# Fastest spinodal wavelength in a hafnium silicate: a wrong attempt and its repair

**The first attempt in these notes is wrong.** In it I write the gradient energy as $\tfrac{K}{2}|\nabla c|^2$ and then use formulas that belong to $K|\nabla c|^2$. The fastest-growing wavelength comes out too long by a factor $\sqrt2$, and its growth rate too small by a factor 2. I set the attempt down in full, show that it contradicts its own free energy, find the faulty line, and derive the result again.

## Model and premises

I treat the silicate $(\mathrm{HfO_2})_c(\mathrm{SiO_2})_{1-c}$ as an amorphous, isotropic, incompressible binary mixture at uniform temperature $T$. The field $c(\mathbf r,t)$ is the fraction of cation sites occupied by Hf. The film is unbounded in its plane and has impermeable faces at $z=0$ and $z=h$. The model contains no elastic energy, no crystallisation, no thermal noise and no composition-dependent surface energy. All material parameters are assumed, so the numbers below belong to this model and are not properties of a measured silicate.

For the free energy per volume of the uniform mixture I take the regular solution

$$
f(c)=n\Big\{\Omega\,c(1-c)+k_BT\big[c\ln c+(1-c)\ln(1-c)\big]\Big\},
\tag{1}
$$

with an assumed cation density $n$ of 25 nm⁻³ and an assumed interaction energy $\Omega$ of 0.25 eV. Primes denote derivatives with respect to $c$, and $f''$ and $f'''$ are evaluated at the mean composition $c_0$. Differentiating twice gives

$$
f''=n\left[\frac{k_BT}{c_0(1-c_0)}-2\Omega\right]
=-\frac{nk_B\,(T_s-T)}{c_0(1-c_0)},
\qquad
T_s=\frac{2\Omega\,c_0(1-c_0)}{k_B}.
\tag{2}
$$

The curvature is negative below the spinodal temperature $T_s$. I work on that side and abbreviate $g=-f''=|f''|$ and $\Delta T=T_s-T$.

My film has $c_0$ = 0.3 and is annealed at 1200 K. Equation (2) puts $T_s$ at 1218.5 K, so $\Delta T$ is 18.5 K and $g$ is 0.190 eV/nm³. At the anneal temperature the silica-rich spinodal composition, where the curvature of (1) vanishes, is

$$
c_s=\tfrac12\left(1-\sqrt{1-2k_BT/\Omega}\right),
$$

which equals 0.292. The film therefore lies inside the spinodal boundary by 0.0078 in Hf fraction.

The chemical potential $\mu$ is the functional derivative of the total free energy $F$ with respect to $c$, an energy per volume. The composition flux is $-M\nabla\mu$ with a constant positive mobility $M$, and conservation of Hf reads

$$
\frac{\partial c}{\partial t}=M\nabla^2\mu,
\qquad
\mu=\frac{\delta F}{\delta c}.
\tag{3}
$$

At both faces I impose $\partial_z\mu=0$ and $\partial_zc=0$. In the plane I integrate over whole periods of the disturbance. One integration by parts then gives

$$
\frac{dF}{dt}=\int\mu\,\frac{\partial c}{\partial t}\,dV=-M\int|\nabla\mu|^2\,dV\le0 .
\tag{4}
$$

This inequality does not involve the form of the gradient term, so I can use it to test any proposed growth law.

I set the mobility by $M=Dc_0(1-c_0)/(nk_BT)$. With this definition the linearised equation (3) becomes Fick's law with diffusivity $D$ when $\Omega$ and the gradient energy are both zero. An assumed $D$ of 10 nm²/s gives $M$ = 0.812 nm⁵/(eV s).

Throughout, $k=2\pi/\lambda$ is the wave number and $R$ is the growth rate of the *amplitude*, $a(t)=a(0)e^{Rt}$. The squared amplitude grows at the rate $2R$.

## The wrong attempt

I write the free energy as

$$
F=\int\left[f(c)+\frac K2|\nabla c|^2\right]dV,
\tag{W1}
$$

with an assumed coefficient $K$ of 0.25 eV/nm. This line, with this number, defines the gradient energy of my model film.

Without varying (W1), I take over the chemical potential from the square-gradient theory written with $K|\nabla c|^2$:

$$
\mu=f'(c)-2{K}\nabla^2c. \qquad\text{(wrong)}
\tag{W2}
$$

I insert $c=c_0+a\cos kx$, with $x$ in the plane of the film, into (W2) and (3) and keep the terms linear in $a$. The subscript w marks the results of this attempt:

$$
R_{\mathrm w}(k)=Mk^2\left(g-2Kk^2\right). \qquad\text{(wrong)}
\tag{W3}
$$

The rate changes sign at $k^2=\frac{g}{2K}$ and peaks at $k^2=\frac{g}{4K}$. The marginal wavelength, the fastest wavelength and the peak rate are then

$$
\lambda_{c,\mathrm w}=2\pi\sqrt{\frac{2K}{g}},\qquad
\lambda_{m,\mathrm w}=4\pi\sqrt{\frac Kg},\qquad
R_{m,\mathrm w}=\frac{Mg^2}{8K}. \qquad\text{(wrong)}
\tag{W4}
$$

**The wrong answer** is a fastest wavelength of 14.4 nm, growing at 0.0146 s⁻¹, with all waves shorter than 10.2 nm decaying.

Four checks fail to expose it. The dimensions are right, because $K/g$ is a squared length and $Mg^2/K$ an inverse time. The ratio $\lambda_{m,\mathrm w}/\lambda_{c,\mathrm w}$ is $\sqrt2$. The wavelength diverges as $\Delta T^{-1/2}$ on approach to the spinodal. The product $R_{m,\mathrm w}\lambda_{m,\mathrm w}^2$ equals $2\pi^2Mg$, from which the gradient coefficient has dropped out. Each of these statements is unchanged when $K$ is multiplied by a positive constant, so none of them can detect a wrong factor in front of $K$.

## The symptom: the free energy rises

A test that can detect the factor has to go back to (W1) itself. I evaluate that functional on the wave $c=c_0+a\cos kx$ and subtract its value for the uniform film. The term linear in $a$ averages to zero. Since $\cos^2kx$ and $\sin^2kx$ both average to $\tfrac12$, the change per volume to second order in $a$ is

$$
\frac{\Delta F}{V}
=\frac12f''\,\frac{a^2}{2}+\frac K2\,\frac{a^2k^2}{2}
=\frac{a^2}{4}\left(Kk^2-g\right).
\tag{5}
$$

Neither the mobility nor the chemical potential has entered this result.

At the supposedly marginal wave number, $k^2=\frac{g}{2K}$, equation (5) gives

$$
\frac{\Delta F}{V}=-\frac{ga^2}{8}.
$$

The gradient term has cancelled half of the bulk gain, and the wave still lowers the free energy. For a test amplitude of 0.001 this expression equals −3.80 J/m³. Averaging the full logarithmic function (1) over a period and adding the gradient term gives −3.80 J/m³. The negative sign is therefore no artefact of the second-order expansion.

Slightly shorter waves turn this into a contradiction. By (5), $\Delta F$ is proportional to $a^2$, so along the evolution claimed by (W3) it changes at the rate $2R_{\mathrm w}\Delta F$:

$$
\frac1V\frac{dF}{dt}
=-\frac{Ma^2k^2}{2}\left(2Kk^2-g\right)\left(Kk^2-g\right).
\tag{6}
$$

The two brackets have opposite signs in the band

$$
\frac{g}{2K}<k^2<\frac gK ,
$$

and there the right-hand side of (6) is positive. Such a wave has a lower free energy than the uniform film, yet my growth law makes it decay towards the uniform film. The free energy climbs, in violation of (4).

For my parameters the offending band runs from 7.22 nm to 10.2 nm in wavelength. As a definite case I take $k^2=\frac{3g}{4K}$, a wavelength of 8.33 nm. There

$$
\frac{\Delta F}{V}=-\frac{ga^2}{16},\qquad
R_{\mathrm w}=-\frac{3Mg^2}{8K},\qquad
\frac1V\frac{dF}{dt}=+\frac{3Mg^3a^2}{64K}>0 .
$$

No positive value of $M$ changes that sign, and the band exists for every $g>0$. Adjusting the mobility or the temperature cannot remove the contradiction. Inequality (4) rests on $\mu$ being the derivative of the same $F$ that I am monitoring, so that is the step I have to examine.

## The faulty line

The faulty line is (W2). I change $c$ by a small function $\eta$ and vary the gradient term of (W1):

$$
\delta\int\frac K2|\nabla c|^2\,dV
=\int K\,\nabla c\cdot\nabla\eta\,dV
=-\int K\,(\nabla^2c)\,\eta\,dV .
$$

The surface term vanishes because $\partial_zc=0$ at the faces. The factor 2 from differentiating the square cancels the $\tfrac12$ in the functional. The chemical potential that belongs to (W1) is thus

$$
\mu=f'(c)-K\nabla^2c ,
$$

whereas the last term of (W2) is twice as large.

Line (W1) is a legitimate definition, and (W3) and (W4) follow from (W2) without further error. They describe a film with twice the gradient energy of mine. This explains the two different brackets in (6): one comes from the stiffer film that I evolved, the other from the film whose free energy I evaluated.

The slip was possible because one letter stood for two coefficients. **From here on I call the coefficient in (W1) $\kappa$, and I reserve $K$ for the whole factor in front of $|\nabla c|^2$:**

$$
\frac\kappa2|\nabla c|^2=K|\nabla c|^2,\qquad K=\frac\kappa2 .
\tag{7}
$$

My model has $\kappa$ = 0.25 eV/nm and hence $K$ = 0.125 eV/nm. In this notation the attempt put $\kappa$ into slots meant for $K$. Erasing the $\tfrac12$ in (W1) while keeping the number would also give consistent equations, but for a different film from the one I specified.

## The mended derivation

I start again from

$$
F=\int\left[f(c)+K|\nabla c|^2\right]dV,
\tag{8}
$$

with constant $K>0$. The first variation is

$$
\delta F=\int\left[f'(c)\,\eta+2{K}\,\nabla c\cdot\nabla\eta\right]dV
=\int\left[f'(c)-2{K}\nabla^2c\right]\eta\,dV ,
$$

so that $\mu$ is the bracket in the last integral. Equation (3) becomes the Cahn–Hilliard equation,

$$
\frac{\partial c}{\partial t}=M\nabla^2\left[f'(c)-2{K}\nabla^2c\right].
\tag{9}
$$

I put $c=c_0+u$ and expand

$$
f'(c)=f'(c_0)-gu+\tfrac12f'''u^2+\dots,
\qquad
f'''=\frac{nk_BT\,(2c_0-1)}{c_0^2(1-c_0)^2}.
$$

The ratio of the quadratic to the linear term has magnitude

$$
\epsilon=\frac{|f'''u|}{2g}.
\tag{10}
$$

I take as a premise that the disturbance is small enough for linearisation, which requires $\epsilon\ll1$. For $c_0\ne\tfrac12$ the third derivative stays finite and nonzero at the spinodal while $g$ vanishes, so the admissible amplitude shrinks in proportion to $\Delta T$ as the boundary is approached.

The linear equation is

$$
\frac{\partial u}{\partial t}=-Mg\nabla^2u-2MK\nabla^4u .
$$

On a wave of wave number $k$, the operator $\nabla^2$ acts as $-k^2$ and $\nabla^4$ as $k^4$. Each wave therefore evolves independently, with

$$
R(k)=Mk^2\left(g-2Kk^2\right).
\tag{11}
$$

The rate is positive for $0<k<k_c$, where $k_c^2=\frac{g}{2K}$. It tends to zero for long waves through the factor $k^2$ that conservation supplies, and it is negative for short waves through the gradient term. To find the maximum I complete the square in $k^2$:

$$
R(k)=\frac{Mg^2}{8K}-2MK\left(k^2-\frac{g}{4K}\right)^2 .
\tag{12}
$$

The subtracted term is non-negative and vanishes at $k_m^2=\frac{g}{4K}=k_c^2/2$. For the free-energy density $f(c)+K|\nabla c|^2$, constant mobility, $f''<0$ and small amplitude, the result is

$$
\boxed{\;
\lambda_m=4\pi\sqrt{\frac{K}{|f''|}}=\sqrt2\,\lambda_c,
\qquad
R_m=\frac{M\,(f'')^2}{8K}\;}
\tag{13}
$$

with the marginal wavelength $\lambda_c=2\pi\sqrt{\frac{2K}{|f''|}}$. Substituting $K=\kappa/2$ gives the same result for the density $f(c)+\tfrac\kappa2|\nabla c|^2$:

$$
\lambda_c=2\pi\sqrt{\frac{\kappa}{|f''|}},\qquad
\lambda_m=2\pi\sqrt{\frac{2\kappa}{|f''|}},\qquad
R_m=\frac{M\,(f'')^2}{4\kappa}.
\tag{14}
$$

Now I repeat the test that the attempt failed. In the new notation (5) reads $\Delta F/V=\tfrac14a^2(2k^2K-g)$, which vanishes at $k_c$, where the growth rate changes sign. Along the evolution (11),

$$
\frac1V\frac{dF}{dt}=2R\,\frac{\Delta F}{V}
=-\frac{Ma^2k^2}{2}\left(2Kk^2-g\right)^2\le0 .
\tag{15}
$$

The two brackets of (6) have become a square. I can also compute the dissipation directly. The oscillating part of the chemical potential is $(2k^2K-g)\,a\cos kx$, and the average of $-M|\nabla\mu|^2$ over a period reproduces the right-hand side of (15). Equation (4) is thus satisfied in magnitude as well as in sign.

As a numerical check, I evaluate the free energy at the test amplitude with the full function (1). It equals that of the uniform film at a wavelength of 7.22 nm, to be compared with $\lambda_c$ = 7.22 nm from (14).

## Size of the error in the model film

### Wavelength and rate

The attempt amounts to doubling $K$ in (13). Both wavelengths are proportional to $\sqrt K$ and the peak rate to $1/K$, which fixes the ratios in the table.

| Quantity | Wrong attempt | Mended | Wrong / mended |
|---|---|---|---|
| Marginal wavelength (nm) | 10.2 | 7.22 | $\sqrt2$ |
| Fastest wavelength (nm) | 14.4 | 10.2 | $\sqrt2$ |
| Peak amplitude growth rate (s⁻¹) | 0.0146 | 0.0292 | $1/2$ |
| Time for growth by a factor $e$ (s) | 68.5 | 34.3 | $2$ |

I overestimated the fastest wavelength by 4.23 nm, or 41 per cent. The table also shows that $\lambda_{c,\mathrm w}=\lambda_m$, since both equal $2\pi\sqrt{2\kappa/g}$. The wave that the attempt declared stationary is the one that grows fastest. Conversely, the wave that it declared fastest has $k^2=\frac{g}{8K}$ and, by (11), grows at $\tfrac34R_m$.

For which waves does the slip change the sign of the growth rate as well as its size? I plot the mended rate (11) and the wrong rate (W3) against $k$ for my film, with $c_0$ = 0.3, $T$ = 1200 K and $\kappa$ = 0.25 eV/nm. The wrong curve crosses zero directly below the mended peak, at $k_m$ = 0.616 nm⁻¹, and from there to $k_c$ = 0.871 nm⁻¹ it makes growing waves decay, which is the band where (6) has the free energy rising.

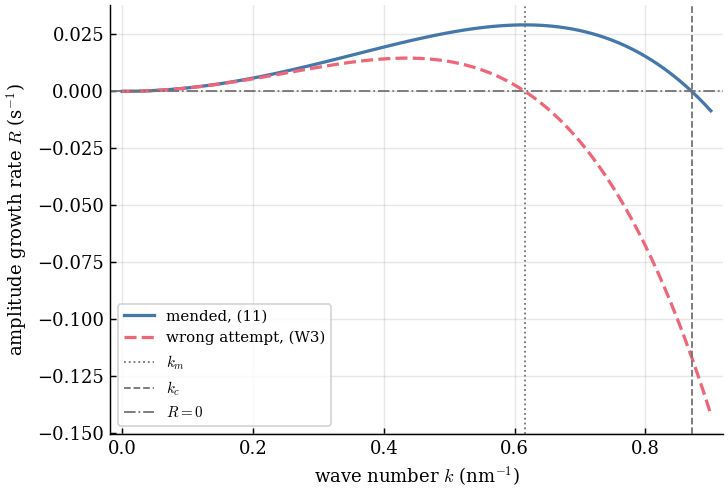

### Growth during an anneal

The error in the rate enters the amplitude through an exponent. Over a time $t$ the largest gain is $G=e^{R_mt}$, while the attempt predicts $e^{R_mt/2}=\sqrt G$. For an anneal of 60 s the mended gain is 5.76 and the wrong one 2.40.

With an assumed initial amplitude of 0.0001 in Hf fraction, the fastest wave ends the anneal at 5.76 × 10⁻⁴. The ratio (10) is then 0.036 at the crests. The quadratic term in $f'$ thus stays below a twentieth of the linear one throughout the anneal over which I compare the two gains.

### Layering across the thickness

The conditions at the faces admit the modes

$$
u=a\cos(k_\parallel x)\cos\frac{j\pi z}{h},
\qquad
k^2=k_\parallel^2+\left(\frac{j\pi}{h}\right)^2,
\qquad j=0,1,2,\dots
$$

Modes with $j=0$ are uniform through the film, and they reach $k_m$ at any thickness because $k_\parallel$ is unrestricted. A mode that varies through the film has $k\ge\pi/h$. Such a mode can grow if and only if $\pi/h<k_c$, that is, if

$$
h>h_c=\frac{\lambda_c}{2}=\pi\sqrt{\frac{2K}{g}} .
\tag{16}
$$

The mended threshold is 3.61 nm, and the attempt puts it at 5.10 nm. A film of thickness 4 nm lies between the two. For its lowest layering mode, with $j=1$ and $k_\parallel=0$, the attempt gives a rate of −0.0596 s⁻¹ and equation (11) gives 0.0177 s⁻¹. Here the slip reverses the sign. It predicts that an excess of Hf at one face relaxes, whereas in the model that excess grows, though more slowly than the fastest in-plane wave.

### Distance from the spinodal boundary

Inserting (2) into (13) gives

$$
\lambda_m=4\pi\sqrt{\frac{K\,c_0(1-c_0)}{nk_B\,\Delta T}} .
\tag{17}
$$

The relative error is independent of $\Delta T$. The absolute error, $(\sqrt2-1)\lambda_m$, diverges as $\Delta T^{-1/2}$. With $c_0$, $n$ and $K$ held fixed I find:

| $\Delta T$ (K) | Mended $\lambda_m$ (nm) | Wrong $\lambda_{m,\mathrm w}$ (nm) | Excess (nm) |
|---|---|---|---|
| 50 | 6.20 | 8.77 | 2.57 |
| 10 | 13.9 | 19.6 | 5.75 |
| 2 | 31.0 | 43.9 | 12.8 |

Finally I ask whether the slip could be mistaken for a misplaced spinodal temperature. At fixed $T$, $c_0$, $M$ and $K$, the wavelength scales as $\Delta T^{-1/2}$ and the peak rate as $\Delta T^2$. The mended formula returns the wrong wavelength if I halve $\Delta T$, from 18.5 K to 9.24 K. A wavelength on its own therefore cannot distinguish the slip from a downward shift of $T_s$ by 9.24 K. That shift, however, lowers the peak rate to $R_m/4$, while the slip lowers it to $R_m/2$. Reproducing the wrong rate requires $\Delta T/\sqrt2$, which is 13.1 K. No single shift of the spinodal boundary reproduces both wrong values, and for the film as specified the fastest wave has a wavelength of 10.2 nm and an amplitude growth rate of 0.0292 s⁻¹.